Gap times, lifetimes and intrinsic non-RRKM decay

Premises and notation

A molecule is described by classical mechanics with n degrees of freedom and the Hamiltonian

H = Σᵢ pᵢ²/(2mᵢ) + V(q),

where V is smooth. The energy E is fixed. The reaction coordinate is q₁, and the dividing surface is q₁ = q‡. The reactant region R is the part of the energy shell H = E with q₁ < q‡. Its volume,

Ω = ∫ δ(E − H) dq dp, taken over q₁ < q‡,   (1)

is assumed finite. "Volume" below means the measure in (1), and the microcanonical ensemble is the uniform distribution over R in this measure. A molecule counts as decayed at its first outward crossing of the dividing surface, so the potential beyond the surface does not enter.

Two times are to be distinguished. The gap time s of a trajectory runs from an inward crossing of the surface to the next outward crossing. The lifetime t of a point of R runs from the moment at which the molecule is prepared at that point to its next outward crossing. A dot denotes a time derivative, and h is Planck's constant.

Problem 1. The flux and the RRKM rate constant

The outward flux through the dividing surface is

F = ∫ δ(E − H) δ(q₁ − q‡) q̇₁ dq dp, taken over p₁ > 0,

and is assumed finite and nonzero. Reduce F to a phase-space volume of the remaining degrees of freedom, and show that the inward flux has the same value. Then express the Rice–Ramsperger–Kassel–Marcus (RRKM) rate constant k_RRKM = N‡/(hρ) through F and Ω. Here N‡ is the classical number of states of the dividing surface up to the energy E, and ρ is the classical density of states of the reactant.

Solution. Let z stand for the 2n − 2 variables q₂, …, qₙ, p₂, …, pₙ, and let H‡(z) be the value of H at q₁ = q‡, p₁ = 0. On the surface,

H = p₁²/(2m₁) + H‡(z).

Since q̇₁ dp₁ = d[p₁²/(2m₁)], the integral of δ(E − H) q̇₁ over p₁ > 0 equals 1 if H‡(z) < E and 0 if H‡(z) > E. Hence

F = ∫ dz, taken over H‡(z) < E.   (2)

The same calculation with |q̇₁| and p₁ < 0 gives the same integral. Each z with H‡(z) < E therefore labels one inward and one outward crossing, and dz is the element of flux for both. Points of the surface with p₁ = 0 carry no flux and are left out.

Classical state counting assigns a phase-space volume h to each degree of freedom. Thus N‡ = F/hⁿ⁻¹ and ρ = Ω/hⁿ, and h cancels:

k_RRKM = F/Ω.   (3)

From here on k stands for k_RRKM. Equations (1) to (3) determine it without any trajectory being followed.

Problem 2. The mean gap time

Show that, apart from a set of zero volume, R consists of two parts. The points of the reactive part have entered through the dividing surface and will leave through it. The points of the trapped part cross it neither in the past nor in the future. Let Ω_r be the volume of the reactive part and f = Ω_r/Ω its fraction of the whole. Find the mean gap time s_av, averaged over the inward flux.

Solution. Label a point that has entered R by the value z at its last entry and by the time τ that has elapsed since. If s(z) is the gap time of the trajectory entering at z, then 0 < τ < s(z). The equations of motion have unique solutions, so different pairs (z, τ) label different points.

Next to the surface, |dq₁| = |q̇₁| dτ, while the integral of δ(E − H) over p₁ < 0 gives 1/|q̇₁|. The two factors cancel, and the volume element becomes

δ(E − H) dq dp → dz dτ.

By Liouville's theorem and the conservation of energy, the flow preserves this element. It therefore has the form dz dτ at every τ. The tube of trajectories entering through dz fills the volume s(z) dz, and all the tubes together fill ∫ s(z) dz.

This integral cannot exceed Ω, which is finite. The entries with infinite s must then carry zero flux, and the points that have entered but never leave have zero volume. The map p → −p preserves H and the volume and reverses every trajectory. It turns that set into the set of points that will leave but have never entered, which thus has zero volume too. What remains are the reactive and the trapped parts, and Ω_r = ∫ s(z) dz.

Define the gap-time density g(s) so that F g(s) ds is the inward flux with gap times between s and s + ds. It is normalised to 1 and may contain delta functions. With s_av = ∫₀^∞ s g(s) ds, the reactive volume is Ω_r = F s_av, or

s_av = Ω_r/F.   (4)

Inserting Ω_r = fΩ and using (3),

1/s_av = k/f.   (5)

The mean gap time is the reactive volume divided by the flux. Because f ≤ 1, its reciprocal is at least k, with equality when the trapped part has zero volume.

Problem 3. The lifetime density and the initial decay rate

A microcanonical ensemble is prepared at time zero. Find the lifetime density P(t), normalised over the reactive part, and the probability S(t) that a member of the whole ensemble has not yet decayed. Find the initial decay rates of the whole ensemble and of its reactive part.

Solution. By Problem 2, the points with gap time in ds and elapsed time in dτ occupy the volume F g(s) ds dτ. Dividing by Ω_r = F s_av gives their probability within the reactive part:

g(s) ds dτ/s_av, with 0 < τ < s.

Such a point has the lifetime t = s − τ. At fixed s the lifetime is thus spread uniformly between 0 and s, and a given t receives a contribution from every gap longer than t. Introduce

G(t) = ∫ₜ^∞ g(s) ds,

the fraction of the inward flux with s > t. Summing over those gaps gives

P(t) = (1/s_av) ∫ₜ^∞ g(s) ds = G(t)/s_av.   (6)

Exchanging the order of integration shows that ∫₀^∞ G(t) dt = ∫₀^∞ s g(s) ds = s_av, so P is normalised.

The survival probability of the reactive part is S_r(t) = 1 − ∫₀ᵗ P(t′) dt′. The trapped part does not decay, so S = 1 − f + f S_r. By (5) the factor f/s_av equals k, and

S(t) = 1 − k ∫₀ᵗ G(t′) dt′.   (7)

A trajectory that enters with q̇₁ < 0 needs a positive time to return. Hence G(t) → 1 as t → 0 from above, and the initial slopes are

−Ṡ(0) = k,   −Ṡ_r(0) = P(0) = 1/s_av = k/f.   (8)

The whole microcanonical ensemble begins to decay at the RRKM rate whatever the dynamics inside R, since no property of g other than its normalisation was used. The reactive part taken by itself begins to decay at the rate k/f, because the same flux drains a volume that is f times as large.

Three further consequences follow from (6) and (7). First, G does not increase, so P does not increase and S is convex. Second, G ≤ 1 gives S(t) ≥ 1 − kt, with equality up to the shortest gap time. Third, the decay curve determines k, f, s_av and g. Its initial slope gives k, its limit S(∞) = 1 − k s_av = 1 − f then gives f and s_av, and its curvature gives the gap-time density:

g(t) = (1/k) d²S/dt².   (9)

Problem 4. Moments of the lifetime

Express the moments of the lifetime through those of the gap time, and find the smallest mean lifetime compatible with a given s_av. Averages of powers of s are taken with g, and averages of powers of t with P.

Solution. Insert (6) and exchange the order of integration, which is permitted because the integrand is not negative. For j = 1, 2, …,

⟨tʲ⟩ = (1/s_av) ∫₀^∞ ds g(s) ∫₀ˢ tʲ dt = ⟨sʲ⁺¹⟩/[(j + 1) s_av].

The mean lifetime is finite if and only if the second moment of the gap time is finite. Let

η = (⟨s²⟩ − s_av²)/s_av²

be the relative variance of the gap times. Since η ≥ 0, the case j = 1 gives

⟨t⟩ = ⟨s²⟩/(2s_av) = (1 + η) s_av/2 ≥ s_av/2.   (10)

Equality holds when η = 0, that is, when all gaps have the same length. Then P equals 1/s_av for t < s_av and vanishes beyond, and S_r falls linearly to zero.

Equation (10) combines two effects. A point chosen uniformly in the reactive part lies in a tube with a probability proportional to the tube's length, so the gap that contains it has the density s g(s)/s_av and the mean ⟨s²⟩/s_av. On average half of that gap is still ahead of the point. For η > 1 the preference for long gaps outweighs the halving, and the mean lifetime exceeds the mean gap time. In units of the RRKM lifetime 1/k,

k⟨t⟩ = f (1 + η)/2.   (11)

Problem 5. The condition for exponential decay

Show that the lifetimes are exponentially distributed if and only if the gap times are. Find the condition for the RRKM decay law S(t) = exp(−kt). Does ⟨t⟩ = 1/k imply this law?

Solution. An exponential gap-time density with the mean s_av is g(s) = (1/s_av) exp(−s/s_av). It gives G(t) = exp(−t/s_av), and (6) becomes

P(t) = (1/s_av) exp(−t/s_av).

The two densities then coincide, with η = 1 and ⟨t⟩ = s_av. Conversely, suppose that P(t) = r exp(−rt) for some constant r. Equation (8) requires r = 1/s_av, and (6) then gives G(t) = exp(−t/s_av), so the gaps are exponential.

With exponential gaps the whole ensemble decays as

S(t) = 1 − f + f exp(−kt/f).

This equals exp(−kt) for f = 1. Conversely, if S(t) = exp(−kt), then S(∞) = 0 gives f = 1, and (9) gives g(s) = k exp(−ks). The RRKM law therefore holds if and only if the trapped volume is zero and the gap times are exponentially distributed.

Decay is called intrinsically non-RRKM when an ensemble that starts microcanonical departs from exp(−kt). By the result just proved, it has two possible sources: trapped volume and non-exponential gaps. Wherever S > 0, the departure can be followed through the instantaneous rate

K(t) = −Ṡ/S = k G(t)/S(t),   (12)

which starts at K(0) = k and stays there under the RRKM law.

The mean lifetime does not decide the matter. Take f = 1, and let 4/5 of the flux have the gap time s_av/2 and 1/5 the gap time 3s_av. The mean gap is (2/5 + 3/5) s_av = s_av, and ⟨s²⟩ = (1/5 + 9/5) s_av² = 2s_av². Thus η = 1 and ⟨t⟩ = 1/k, as for RRKM decay. Yet no lifetime exceeds 3s_av, so the decay is not exponential.

Problem 6. A molecule without energy flow

Take three uncoupled harmonic modes with the frequencies ν₁, ν₂, ν₃, and measure energies from the potential minimum. The dividing surface lies at q‡ > 0, where the potential energy of mode 1 is E₀. For E > E₀, write

T = 1/ν₁,   Δ = E − E₀,   u = √(Δ/E₀).

Find F, the gap-time distribution, Ω, k and f, and describe the decay.

Solution. An oscillator of frequency ν encloses the phase-space area ε/ν at the energy ε. Modes 2 and 3 with a combined energy below e therefore occupy the volume e²/(2ν₂ν₃), and the derivative of this volume with respect to e is e/(ν₂ν₃). Equation (2) gives

F = Δ²/(2ν₂ν₃).   (13)

The energy ε of mode 1 is conserved. Points with ε < E₀ are trapped, and points with ε > E₀ are reactive. Since the other two modes hold e = E − ε, the flux is distributed over ε with the normalised density

w(ε) = 2(E − ε)/Δ², for E₀ < ε < E.

Write q₁ as an amplitude times cos φ, where the phase φ advances at the rate 2π/T. The surface is crossed inward at φ = φ₀ and outward at φ = 2π − φ₀, with cos φ₀ = √(E₀/ε). The gap time is

s(ε) = T (1 − φ₀/π).   (14)

The angle φ₀ runs from 0 at ε = E₀ to φ_m = arctan u at ε = E. All gaps lie between s_min = T(1 − φ_m/π) and T.

Because ε = E₀(1 + tan²φ₀), the fraction of the flux for which φ₀ exceeds a given angle φ is

(E − ε)²/Δ² = (1 − tan²φ/u²)²,

with ε evaluated at that angle. A gap is longer than t when φ₀ < π(1 − t/T). Hence G = 1 for t ≤ s_min, G = 0 for t ≥ T, and in between

G(t) = 1 − [1 − tan²(πt/T)/u²]².

The mean of φ₀ over the flux is the integral of the fraction (1 − tan²φ/u²)² from 0 to φ_m. Over this interval tan²φ integrates to u − φ_m, and tan⁴φ to u³/3 − u + φ_m. Collecting terms,

⟨φ₀⟩ = φ_m (1 + 1/u²)² − 5/(3u) − 1/u³,
s_av = T (1 − ⟨φ₀⟩/π).   (15)

The second moment needed in (10) is ⟨s²⟩ = ∫ w(ε) s(ε)² dε, taken from E₀ to E.

The volumes can be found directly. The area element of mode 1 is dq₁ dp₁ = T dε dφ/(2π). For ε > E₀ the phase covers an interval 2π − 2φ₀ inside R, so

Ω_r = ∫ s(ε) (E − ε) dε/(ν₂ν₃) = F s_av,

with the integral taken from E₀ to E, in agreement with (4). For ε < E₀ the phase covers the full circle, and the trapped volume is T(E² − Δ²)/(2ν₂ν₃). Adding the two parts and dividing by (13),

1/k = Ω/F = T (E²/Δ² − 1) + s_av,   f = k s_av.   (16)

By (7), the survival probability follows the straight line 1 − kt until s_min, bends over between s_min and T, and stays at 1 − f from then on. On the straight part the instantaneous rate k/(1 − kt) rises above k. After one period of mode 1 it is zero.

Problem 7. A bottleneck to energy flow

Let the reactive part consist of a region A of volume (1 − β)Ω_r, which adjoins the dividing surface, and a region B of volume βΩ_r, which does not. The one-way flux between A and B is γF, with 0 < β < 1 and γ > 0. Assume that the motion in each region has no memory: each way out is taken with a constant probability per unit time, equal to its flux divided by the volume of the region. Find G and S_r independently of each other, verify (6), and obtain ⟨t⟩, η and the behaviour of K(t).

Solution. Use the reduced time θ = tF/Ω_r = t/s_av, and put κ = 1/(1 − β). In these units the rate of escape from A is κ, the rate from A to B is κγ, and the rate from B to A is γ/β. The populations obey

dy_A/dθ = −κ(1 + γ) y_A + (γ/β) y_B,
dy_B/dθ = κγ y_A − (γ/β) y_B.

Their sum changes at the rate −κ y_A. The matrix of this system has the determinant D = κγ/β. Since κβ + 1 = κ, its trace is −(κ + D). The solutions are combinations of exp(−λθ), where λ² − (κ + D)λ + D = 0, so that

λ₊ = {κ + D + √[(κ + D)² − 4D]}/2,   λ₋ = D/λ₊.   (17)

The quadratic equals D > 0 at λ = 0 and 1 − κ < 0 at λ = 1. Its roots therefore satisfy 0 < λ₋ < 1 < λ₊.

An entering trajectory starts in A, so the gap times follow from y_A = 1, y_B = 0. The total population is then G. It starts at 1 with the slope −κ, which fixes the two coefficients:

G = b₊ exp(−λ₊θ) + b₋ exp(−λ₋θ),
b₊ = (κ − λ₋)/(λ₊ − λ₋),   b₋ = (λ₊ − κ)/(λ₊ − λ₋).   (18)

The microcanonical ensemble fills the regions in proportion to their volumes, so y_A = 1 − β and y_B = β. The total population is now S_r. It starts at 1 with the slope −κ(1 − β) = −1, and

S_r = a₊ exp(−λ₊θ) + a₋ exp(−λ₋θ),
a₊ = (1 − λ₋)/(λ₊ − λ₋),   a₋ = (λ₊ − 1)/(λ₊ − λ₋).   (19)

Both a₊ and a₋ are positive. From λ₊λ₋ = D and λ₊ + λ₋ = κ + D it follows that a₊λ₊ = b₊ and a₋λ₋ = b₋. Hence −dS_r/dθ = G, which is (6).

The mean lifetime is the time integral of S_r:

⟨t⟩/s_av = a₊/λ₊ + a₋/λ₋ = (λ₊ + λ₋ − 1)/D = 1 + (κ − 1)/D.

As κ − 1 = κβ, this result and (10) give

⟨t⟩ = s_av (1 + β²/γ),   η = 1 + 2β²/γ.   (20)

Narrowing the bottleneck at fixed volumes lengthens the mean lifetime without bound, while the mean gap time and the initial rate do not change. In the opposite limit γ → ∞, one has λ₊ → ∞, λ₋ → 1 and a₊ → 0, and the exponential lifetimes of Problem 5 return.

The full survival probability S = 1 − f + f S_r is a sum of exponentials with the rates 0, λ₊/s_av and λ₋/s_av and with weights that are not negative. By (12), K(t) is the mean of these rates, each weighted by its term's share of S at the time t. Differentiating this mean shows that dK/dt is minus the variance of the rates under the same weights. Thus K falls steadily from k, and S(t) > exp(−kt) for all t > 0.

Problem 8. A model of HO₂ → H + O₂

Represent a non-rotating HO₂ molecule by the three classical modes of Problem 6, with one well and one exit. Mode 1 stands for the H–O₂ stretch, mode 2 for the bend and mode 3 for the O–O stretch. Assume the wavenumbers 3500, 1400 and 1100 cm⁻¹, each frequency being the wavenumber times the speed of light, and assume the threshold E₀ = 2.0 eV. The energy is E = 2.5 eV. Because these parameters are assumed, the results are those of the model. Compare three kinds of internal dynamics:

(a) The modes are uncoupled, as in Problem 6.

(b) The dynamics is statistical, with f = 1 and exponential gap times.

(c) The dynamics is that of Problem 7, with the assumed values f = 0.9, β = 0.3 and γ = 0.05.

For (b) and (c), take as a premise that the coupling of the modes changes the trajectories but leaves Ω and F at their values in (a). Find k, s_av, ⟨t⟩ and S(t) in each case, and determine which feature of the decay curve yields k.

Solution. The period of the stretch is T = 9.53 fs, the excess energy is Δ = 0.500 eV, and u = 0.500. Equation (15) gives ⟨φ₀⟩ = 0.258 rad, and the uncoupled modes have the mean gap time 8.75 fs. From (13) and (16),

N‡ = F/h² = 5.28,   ρ = Ω/h³ = 303 eV⁻¹,
k = 4.21 ps⁻¹,   1/k = 237 fs.

These values are common to the three cases.

In case (a) the reactive fraction is f = 0.0368, and all gaps lie between 8.12 fs and 9.53 fs. Quadrature of w(ε)s(ε)² gives η = 0.0013. The mean lifetime of the reactive molecules, 4.38 fs, thus exceeds the lower bound s_av/2 of (10) by 0.13 percent.

In case (b), s_av = ⟨t⟩ = 1/k and S(t) = exp(−kt).

In case (c), equation (5) gives s_av = f/k = 214 fs. With κ = 1.43 and D = 0.238, the roots (17) are λ₊ = 1.51 and λ₋ = 0.158. The weights in (19) are a₊ = 0.623 and a₋ = 0.377, and the whole ensemble decays as

S(t) = 0.100 + 0.561 exp(−r₊t) + 0.339 exp(−r₋t),

with r₊ = λ₊/s_av = 7.06 ps⁻¹ and r₋ = λ₋/s_av = 0.738 ps⁻¹. Equation (20) supplies ⟨t⟩ and η.

The table collects the results. The mean lifetime refers to the reactive part in every row, and the last column obeys (11).

Case | f | s_av (fs) | η | ⟨t⟩ (fs) | k⟨t⟩
(a) | 0.0368 | 8.75 | 0.0013 | 4.38 | 0.0184
(b) | 1 | 237 | 1 | 237 | 1
(c) | 0.9 | 214 | 4.60 | 598 | 2.52

The survival probabilities of the whole ensemble are given next. The first time listed is shorter than s_min, so that S = 1 − kt in case (a). The others are longer than T, so that S = 1 − f in that case.

t (fs) | S, case (a) | S, case (b) | S, case (c)
5 | 0.9789 | 0.9792 | 0.9793
100 | 0.9632 | 0.6563 | 0.6918
300 | 0.9632 | 0.2827 | 0.4391
1000 | 0.9632 | 0.0148 | 0.2625

The three curves leave S = 1 with the same slope −k, and at 5 fs they span an interval of 3.5 × 10⁻⁴. At 1000 fs the surviving fraction in case (c) is 17.7 times the RRKM value, and in case (a) it is 64.9 times that value.

The curves run together at short times and then part, as the plot of S(t) on a logarithmic time axis shows for E = 2.5 eV and the common rate constant k = 4.21 ps⁻¹. Case (a) stops at 1 − f = 0.963 after one period T of the stretch, while case (b) decays to zero on the time scale 1/k. Case (c), with f = 0.9, β = 0.3 and γ = 0.05, follows (b) at first, then falls more slowly and levels off at its trapped fraction of 0.1.

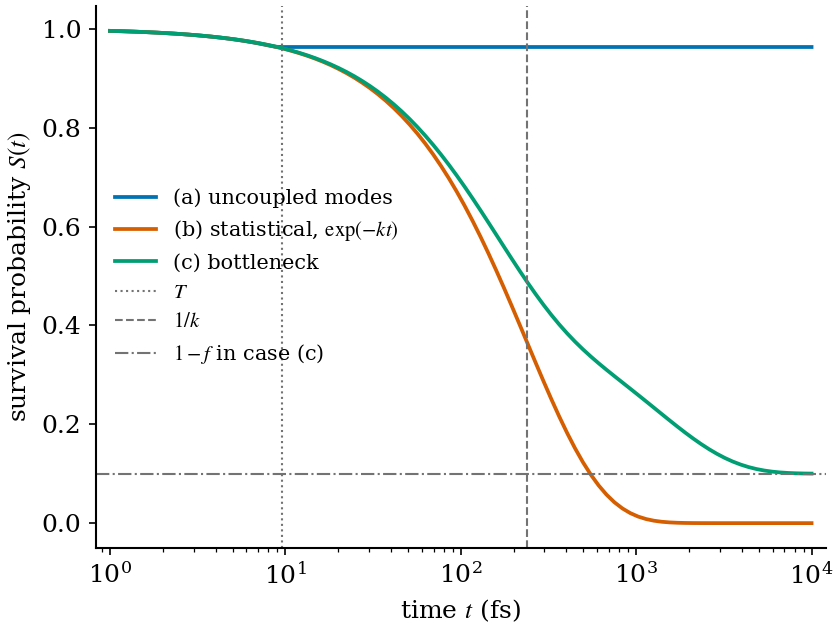

The initial slope yields k in all three cases, as (8) requires. The reciprocal of the mean lifetime does not: it is larger than k by a factor of 54.2 in case (a) and smaller than k by a factor of 2.52 in case (c). Neither exponential of case (c) yields k by itself, since r₊ = 1.68 k and r₋ = 0.175 k. The RRKM rate constant is their weighted sum,

f (a₊r₊ + a₋r₋) = 4.21 ps⁻¹ = k.

The same dynamics also fixes the decay of HO₂ complexes formed from H + O₂, provided that they enter with the flux distribution (2) and that time is counted from entry. Their survival probability is G(t). In case (c) they live on average s_av = 214 fs, and the slow exponential has the weight b₋ = 0.0594 in (18). Reactive molecules prepared microcanonically at the same energy live on average 598 fs, and the slow exponential has the larger weight a₋ = b₋/λ₋ = 0.377 in (19). The two ensembles differ because the microcanonical one samples each gap in proportion to its length and starts at a uniformly distributed point within it, which is the content of (6).